# Tungsten against selenium: the spin splitting at K in WSe₂

In monolayer WSe₂, spin-orbit coupling splits the conduction level at the K point. Both elements contribute, with similar atomic constants $\lambda_W$ and $\lambda_{Se}$ but very different results. The levels below come from diagonalizing a small orbital model. Its round parameters were chosen to put spin down lowest, as is established for the real material, so that order is an input. The last column weakens tungsten's coupling artificially; $\lambda_{Se}$ stays at 0.20 eV wherever selenium takes part.

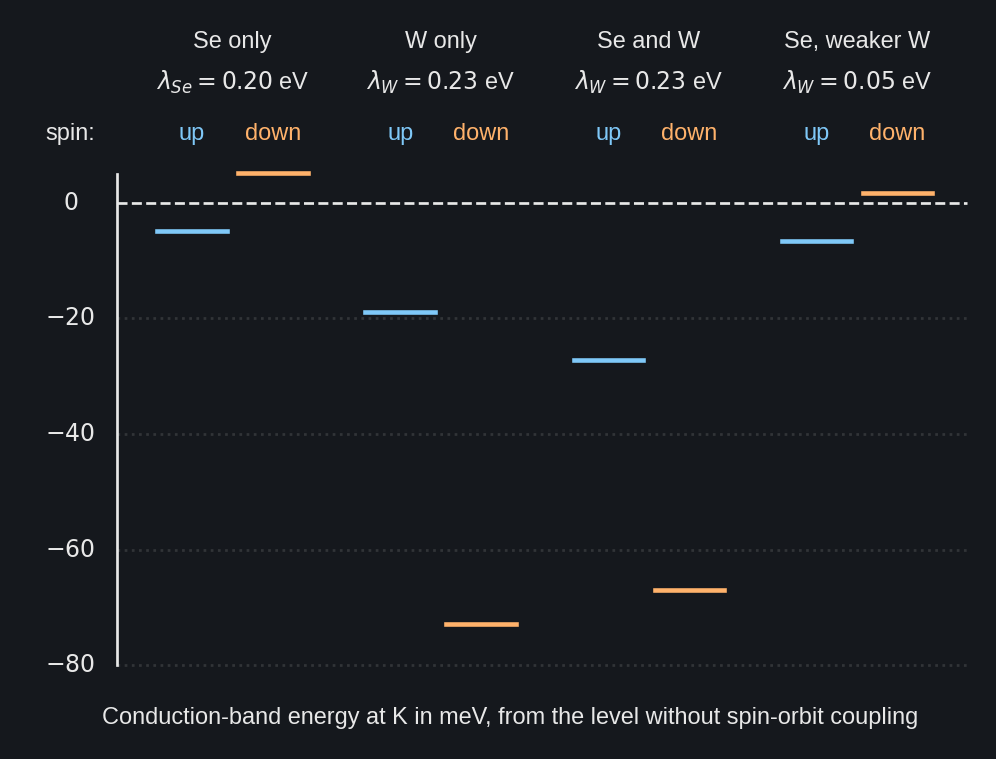

**1. How much of this conduction state sits on selenium?**

Use the first column. The selenium part is a $p$ orbital with angular momentum $-1$ along the normal, so coupling shifts the two spins by $\mp\lambda_{Se}w/2$, where $w$ is the selenium weight. The distance between the bars is therefore $\lambda_{Se}w$. Divide the distance you read by 200 meV: the weight is about one twentieth. A state entirely on selenium would split twenty times as much.

**2. Selenium pushes the spins apart around zero. Why does tungsten lower both?**

The tungsten part is $d_0$, which has no angular momentum along the normal and hence no first-order shift. Coupling acts by mixing in other $d$ levels that lie higher, and these push the conduction level down for either spin. Spin down meets a level about 0.9 eV above, spin up one about 2.8 eV above.

The second column shows the consequence. The average lowering, about 46 meV, is nearly as large as the splitting, about 54 meV. The splitting is only the difference between two repulsions.

**3. What should remain of tungsten's effect at $\lambda_W=0.05$ eV?**

A second-order shift scales roughly as $\lambda_W^2$, so the factor is $(0.05/0.23)^2\approx0.047$. Tungsten's shifts of $-19$ and $-73$ meV shrink to about $-0.9$ and $-3.4$ meV. Adding selenium's $\mp5$ meV predicts $-5.9$ meV for spin up and $+1.6$ meV for spin down.

Check both against the fourth column. The prediction holds to within 1 meV, and the order of the colours is the reverse of that in the third column. Cutting the constant to about a fifth has made the dominant effect the minor one.

**4. Do the two elements' shifts simply add at full tungsten strength?**

Adding the first two columns gives $-24$ meV for spin up and $-68$ meV for spin down. Compare these with the third column: the orange bar is off by only about 1 meV, but the blue one lies clearly lower than the sum.

Spin up has an extra route. Tungsten's coupling takes $d_0\uparrow$ to $d_{+1}\downarrow$, hopping carries it to selenium $p_0\downarrow$, selenium's coupling flips it to $p_{-1}\uparrow$, and hopping returns it to $d_0\uparrow$. This loop uses each coupling once, so its energy varies as $\lambda_W\lambda_{Se}$. Spin down has no such loop, because selenium's $p_{-1}\downarrow$ cannot lower its angular momentum further to flip its spin up.

**5. At what $\lambda_W$ do the two spins change order?**

Let $x=\lambda_W/(0.23\ \text{eV})$, and count the splitting as positive when spin down is lower. Three terms matter, in meV:

- tungsten alone: $+54x^2$;
- selenium alone: $-10$;
- the joint term: about $-4x$, since simple addition predicts a splitting of 44 at $x=1$ and the third column shows about 40.

Setting the sum to zero,

$$54x^2-4x-10=0,\qquad x=\frac{4+\sqrt{16+2160}}{108}\approx0.47,$$

so $\lambda_W\approx0.11$ eV, with everything else in the model fixed. Dropping the joint term would give 0.10 eV.

That sets the ranges. At 0.23 eV, selenium alone is a correction of about a fifth to tungsten's splitting, and the joint term is smaller still. Near 0.11 eV, selenium and tungsten nearly balance, and even the small joint term shifts the crossing. At 0.05 eV, selenium decides the order, while the joint term is below 1 meV.